# Gap states under a semimetal: dropping the flat metal density of states

A semiconductor level coupled to a metal acquires a width, and the tails of the broadened levels put states into the gap. The arctangent formula for these metal-induced gap states, derived below, assumes that the metal's density of states does not depend on energy. We locate this assumption in the derivation, drop it, and evaluate the change for a model of MoS₂ under Bi. At each prompt, write down a prediction before reading on.

## 1. Premises

- The electrons are independent and the temperature is zero. Energies are measured from the Fermi level of the metal, so $E_F=0$.
- The semiconductor is a sheet with one band. Its uncoupled levels $\varepsilon$ run from $\varepsilon_c$ upward without limit, with a constant density $D_2$ per unit area and energy, spin and valleys included.
- Each level couples to its own continuum of metal states through the same constant matrix element $t$, so different levels are not mixed. Each continuum has the same density $\rho_m(E)$ per unit energy.
- The density $D(E)$ that we seek is the spectral weight on the semiconductor orbitals, per unit area and energy. Weight on the metal orbitals is not counted.

## 2. From one level to the band

Let $G$ be the diagonal Green function of one level at complex energy $z$, and let $G_j$ be the element that links it to metal state $j$ of energy $\varepsilon_j$. They obey

$$(z-\varepsilon)G-t\sum_j G_j=1,\qquad (z-\varepsilon_j)G_j=t^*G .$$

Eliminating $G_j$ gives

$$G=\frac{1}{z-\varepsilon-\Sigma(z)},\qquad \Sigma(z)=|t|^2\int\frac{\rho_m(\varepsilon')\,d\varepsilon'}{z-\varepsilon'} . \tag{1}$$

By convention the integral runs from $-B$ to $B$, with $B\to\infty$. At $z=E+i0$ the self-energy is $\Sigma=\Lambda(E)-i\Gamma(E)/2$. The shift $\Lambda$ is the principal value of the integral, and the width is $\Gamma(E)=2\pi|t|^2\rho_m(E)$. The spectral function $A=-\mathrm{Im}\,G/\pi$ of the level is then

$$A(E,\varepsilon)=\frac{1}{\pi}\,\frac{\Gamma(E)/2}{[E-\varepsilon-\Lambda(E)]^2+\Gamma(E)^2/4} . \tag{2}$$

> **Predict.** The next step adds up the levels of the band. Must $\rho_m$ be constant for this sum to have a closed form?

It need not be. The sum runs over $\varepsilon$ at fixed $E$, and neither $\Lambda$ nor $\Gamma$ depends on $\varepsilon$. As a function of $\varepsilon$, (2) is a Lorentzian whatever the shape of $\rho_m$, and its integral is an arctangent:

$$D(E)=D_2\int_{\varepsilon_c}^{\infty}A\,d\varepsilon=D_2\left[\frac12-\frac1\pi\arctan\frac{2[\varepsilon_c+\Lambda(E)-E]}{\Gamma(E)}\right]. \tag{3}$$

## 3. Where the assumption enters

Now take $\rho_m$ constant.

> **Predict.** In how many places does this change (3)?

It changes two. First, $\Gamma$ becomes a single number. Second, the principal value becomes $\Lambda=|t|^2\rho_m\ln[(B+E)/(B-E)]$, which vanishes as $B\to\infty$. At a depth $\Delta=\varepsilon_c-E$ below the band edge, (3) reduces to

$$D_{\rm flat}=D_2\left[\frac12-\frac1\pi\arctan\frac{2\Delta}{\Gamma}\right]\;\longrightarrow\;\frac{D_2\Gamma}{2\pi\Delta}\qquad(\Delta\gg\Gamma). \tag{4}$$

The limit follows from $\pi/2-\arctan x=\arctan(1/x)$ for $x>0$. It equals $D_2|t|^2\rho_m/\Delta$, so in this tail a small $\rho_m$ suppresses the gap states in proportion.

Equation (4) lowers $\rho_m$ at all energies together. A metal whose density of states is low at the Fermi level and higher on either side violates that premise, and we must restore both the energy dependence of $\Gamma$ and the shift $\Lambda$.

## 4. A metal with a dip

We model the semimetal by a Lorentzian dip of half-width $w$, centred on the Fermi level:

$$\rho_m(E)=\rho_1-(\rho_1-\rho_0)\frac{w^2}{E^2+w^2},\qquad 0<\rho_0<\rho_1 . \tag{5}$$

Here $\rho_0$ is the value at the Fermi level and $\rho_1$ the value far from it. Define

$$\Gamma_0=2\pi|t|^2\rho_0,\qquad \Gamma_1=2\pi|t|^2\rho_1,\qquad \lambda=\frac{\Gamma_1-\Gamma_0}{2w},$$

and take $\lambda<1$. The flat metal is the limit $\rho_1\to\rho_0$, in which $\lambda\to0$.

> **Predict.** By (1), metal states above an energy $E$ contribute a negative shift and those below it a positive shift. Which way does a level at $E>0$ move?

It moves down, toward the Fermi level. For $E>0$ and any distance $s>0$, (5) gives $\rho_m(E+s)>\rho_m(E-s)$, so the states above outweigh those below.

To find the amount, insert (5) in (1). The constant part gives $-i\Gamma_1/2$. For the dip, take $z$ in the upper half-plane and close the contour in the lower one, around the pole at $\varepsilon'=-iw$:

$$\int_{-\infty}^{\infty}\frac{w^2\,d\varepsilon'}{(\varepsilon'^2+w^2)(z-\varepsilon')}=\frac{\pi w}{z+iw}.$$

Hence $\Sigma=-i\Gamma_1/2-\lambda w^2/(z+iw)$, and on the real axis

$$\Gamma(E)=\Gamma_0+(\Gamma_1-\Gamma_0)\frac{E^2}{E^2+w^2},\qquad \Lambda(E)=-\frac{\lambda w^2E}{E^2+w^2} . \tag{6}$$

The shift is negative for $E>0$, as predicted.

## 5. The first correction

A comparison with (4) needs a definition of the band edge that applies to both metals. We take the edge $E_c$ to be the energy at which $D=D_2/2$. By (3),

$$E_c=\varepsilon_c+\Lambda(E_c),$$

which gives $E_c=\varepsilon_c$ for the flat metal. From here on the depth is $\Delta=E_c-E$, and the two metals are compared at the same $E_c$. We take $E_c>0$, so that the Fermi level lies in the gap.

> **Predict.** The edge $E_c$ already includes a shift. Does $\Lambda$ now drop out of (3)?

It does not, because (3) contains the shift at $E$, whereas $E_c$ contains the shift at the edge. Their difference survives:

$$\varepsilon_c+\Lambda(E)-E=\Delta+\Lambda(E)-\Lambda(E_c)=\Delta\,[1+\eta(E)].$$

Putting the two shifts from (6) over a common denominator, and cancelling the factor $E_c-E$, gives

$$\eta(E)=\lambda\,\frac{w^2\,(w^2-EE_c)}{(w^2+E^2)(w^2+E_c^2)} . \tag{7}$$

The denominator equals $(w^2-EE_c)^2+w^2(E+E_c)^2$ and is also at least $w^4$. Neither factor in the numerator can therefore exceed its square root in magnitude, and $|\eta|\le\lambda$. Since $\lambda<1$, the factor $1+\eta$ is positive, which also shows that the edge $E_c$ is unique. For $\Delta>0$, (3) becomes

$$D(E)=\frac{D_2}{\pi}\arctan\frac{\Gamma(E)}{2\Delta\,[1+\eta(E)]} . \tag{8}$$

Both $\Gamma$ and $\eta$ are proportional to $|t|^2$. For weak hybridisation, meaning $\lambda\ll1$ and $\Gamma(E)\ll2\Delta$, we expand in that quantity:

$$D(E)=\frac{D_2\,\Gamma(E)}{2\pi\Delta}\left[1-\eta+\left(\eta^2-\frac{\Gamma(E)^2}{12\Delta^2}\right)+\dots\right]. \tag{9}$$

The two uses of the assumption have now produced two changes. The prefactor contains the width at the energy $E$ where the density is wanted, in place of one width for all energies. The bracket contains a new term $-\eta$ of order $|t|^2$, one order below the bracketed pair of order $|t|^4$.

At the Fermi level $\Gamma=\Gamma_0$ and $\Delta=E_c$. With $u=E_c/w$, the density including its first correction is

$$\boxed{D(0)\simeq\frac{D_2\Gamma_0}{2\pi E_c}\,(1-\eta_0),\qquad \eta_0=\frac{\lambda}{1+u^2}=\frac{\pi|t|^2(\rho_1-\rho_0)\,w}{w^2+E_c^2}} \tag{10}$$

The correction lowers the density. Because $\Lambda(0)=0$, the tail at the Fermi level is set by the uncoupled edge $\varepsilon_c=E_c(1+\eta_0)$, which lies farther away than the shifted edge. A comparison at equal $\varepsilon_c$ would therefore show no change in $D(0)$: the correction arises when the depth is measured from the edge of the coupled system.

> **Predict.** Let $\rho_0\to0$ at fixed $\rho_1$, $w$ and $E_c$. Does $\eta_0$ vanish? Does $D(0)$?

The correction $\eta_0$ stays finite, since it depends on the depth of the dip, $\rho_1-\rho_0$. The density vanishes, and (8) gives its slope:

$$\lim_{\rho_0\to0}\frac{D(0)}{\rho_0}=\frac{D_2|t|^2}{E_c}\left[1+\frac{\pi|t|^2\rho_1}{w(1+u^2)}\right]^{-1}.$$

Suppression in proportion to $\rho_0$ thus survives at the Fermi level, with a reduced coefficient.

## 6. The charge that the gap states take up

Lower all semiconductor levels by a small energy $\delta$, keeping the metal and its Fermi level fixed. The number of electrons per unit area on the sheet rises by $\chi\delta$. This defines $\chi$, which measures how much charge opposes a displacement of the band and so pins it.

> **Predict.** Is $\chi$ equal to $D(0)$?

Lowering a band of constant density is the same as adding $D_2\delta$ levels at its bottom. Each added level is occupied up to the Fermi level, so

$$\chi=D_2\int_{-\infty}^{0}A(E,\varepsilon_c)\,dE . \tag{11}$$

For the flat metal, $A$ depends on $E$ and $\varepsilon$ through their difference. The integral (11) then turns into the integral (3) at $E=0$, and $\chi=D(0)$. With the dip this step fails, because $\Gamma(E)$ stays with the metal while the band moves.

To first order in $|t|^2$, (2) gives $A=\Gamma(E)/[2\pi(E_c-E)^2]$ for $E\le0$. Inserting (6) and setting $y=-E/w$ yields

$$\chi\simeq\frac{D_2}{2\pi E_c}\left[\Gamma_0+(\Gamma_1-\Gamma_0)J(u)\right],\qquad J(u)=u\int_0^\infty\frac{y^2\,dy}{(1+y^2)(y+u)^2} . \tag{12}$$

The integrand splits into partial fractions,

$$\frac{u^2}{(1+u^2)(y+u)^2}+\frac{1}{(1+u^2)^2}\left[\frac{2uy+1-u^2}{1+y^2}-\frac{2u}{y+u}\right],$$

and integration gives

$$J(u)=\frac{u^2}{1+u^2}+\frac{\pi u(1-u^2)/2+2u^2\ln u}{(1+u^2)^2} . \tag{13}$$

By (12), $J$ is the average of $y^2/(1+y^2)$ with the normalised weight $u/(y+u)^2$, so $0<J<1$. The term in $J$ is of the same order in $|t|^2$ as the flat result, and it remains when $\rho_0\to0$. The response $\chi$ is therefore not suppressed in proportion to $\rho_0$.

## 7. Sizes for a model of MoS₂ under Bi

The following parameters are all assumed, and the results belong to the model they define.

- The MoS₂ conduction band is parabolic, with mass $m^*$ equal to 0.5 electron masses and a spin and valley degeneracy $g$ of 4.
- The Bi contact is the continuum (5), with $\rho_0$ = 0.1 eV⁻¹, $\rho_1$ = 1 eV⁻¹ and $w$ = 0.3 eV.
- The coupling is $|t|$ = 0.1 eV, and the edge lies at $E_c$ = 0.1 eV.

These give $D_2=gm^*/(2\pi\hbar^2)$ = 4.18 × 10¹⁴ eV⁻¹ cm⁻², $\Gamma_0$ = 6.28 meV, $\Gamma_1$ = 62.8 meV, $\lambda$ = 0.0942 and $u$ = 0.333.

> **Predict.** Which alters the tail formula more at the Fermi level: the new term $\eta_0$, or the term $\Gamma_0^2/(12E_c^2)$ that the flat arctangent already contains?

The new term does. It is $\eta_0$ = 8.5 %, against 0.033 % for the other. Without expansion, (8) puts $D(0)$ lower than (4) by 7.8 %. With the compiled lattice constant $a$ = 3.16 Å of 2H-MoS₂ (listed in arXiv:1605.07067) and a cell area $\sqrt3\,a^2/2$, the corrected density amounts to 0.00333 states per eV per cell.

The table compares (8) with the flat result (4), the latter evaluated with $\Gamma=\Gamma_0$, at and below the Fermi level. Densities are in eV⁻¹ cm⁻².

| $-E$ (eV) | $\Gamma(E)/\Gamma_0$ | $\eta(E)$ | $D_{\rm flat}$ | $D$ | $D/D_{\rm flat}$ |
|---|---|---|---|---|---|
| 0 | 1 | 0.0848 | 4.18 × 10¹² | 3.85 × 10¹² | 0.922 |
| 0.05 | 1.24 | 0.0871 | 2.78 × 10¹² | 3.18 × 10¹² | 1.14 |
| 0.1 | 1.90 | 0.0848 | 2.09 × 10¹² | 3.66 × 10¹² | 1.75 |
| 0.3 | 5.50 | 0.0565 | 1.04 × 10¹² | 5.43 × 10¹² | 5.20 |

In the three lower rows the growth of the width outweighs the shift, and the net correction is positive. By (6), the fractional growth of the width equals $\eta_0$ at

$$|E|=w\sqrt{\frac{\eta_0}{\rho_1/\rho_0-1-\eta_0}},$$

which is 29 meV here.

For the charge response, (13) gives $J$ = 0.279. The first-order formula (12) then makes $\chi$ larger than the flat tail value $D_2\Gamma_0/(2\pi E_c)$ by a factor of 3.51. Numerical integration of (11), without expansion, gives $\chi$ = 1.35 × 10¹³ eV⁻¹ cm⁻², which is 3.22 times the flat result (4).

> **Predict.** Start from a flat metal of density $\rho_1$ and introduce the dip at fixed $E_c$, so that $\rho_m(0)$ falls by a factor of 10. By what factors do $D(0)$ and $\chi$ fall?

For that flat metal, (4) gives $D(0)=\chi$ = 4.05 × 10¹³ eV⁻¹ cm⁻². The dip lowers $D(0)$ by a factor of 10.5, within a tenth of the factor that proportionality predicts. It lowers $\chi$ by the smaller factor of 3.01, because (11) collects weight from all occupied energies, including those outside the dip.

The density $D(0)$ and the response $\chi$ are plotted against $\rho_0$ at fixed $\rho_1$ = 1 eV⁻¹, $w$ = 0.3 eV, $|t|$ = 0.1 eV and $E_c$ = 0.1 eV, together with the result (4) for a flat metal of density $\rho_0$. The three curves meet as $\rho_0\to\rho_1$, where the dip disappears. As the dip deepens, $D(0)$ stays just below the flat result and falls nearly in proportion to $\rho_0$, whereas $\chi$ levels off at a finite value.

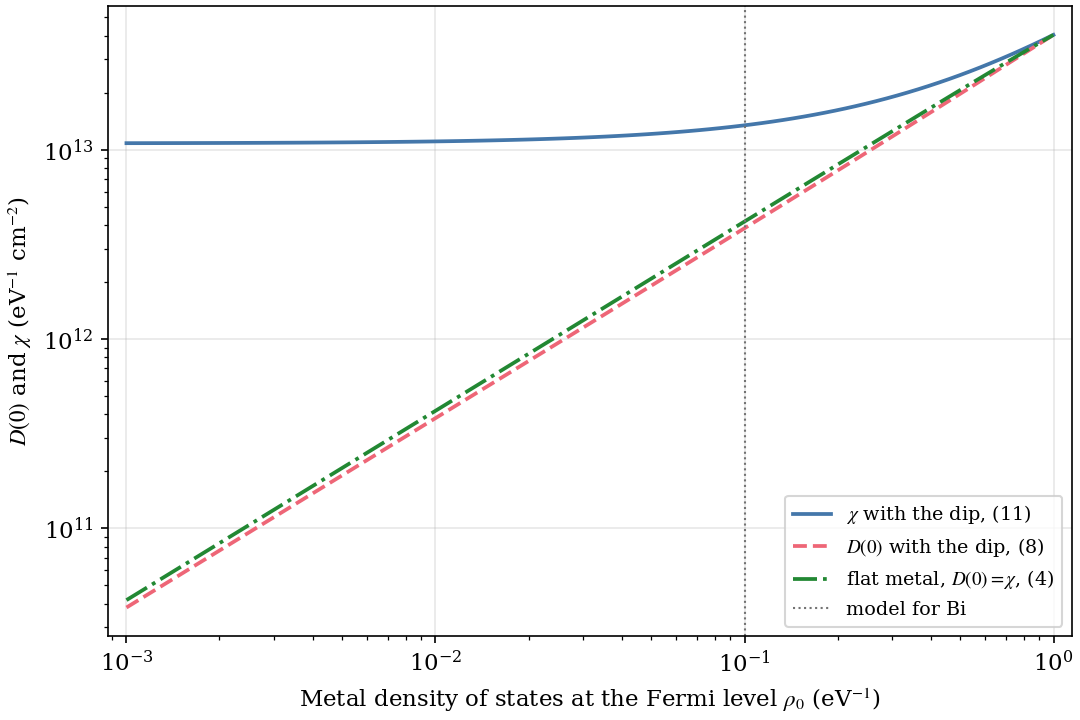

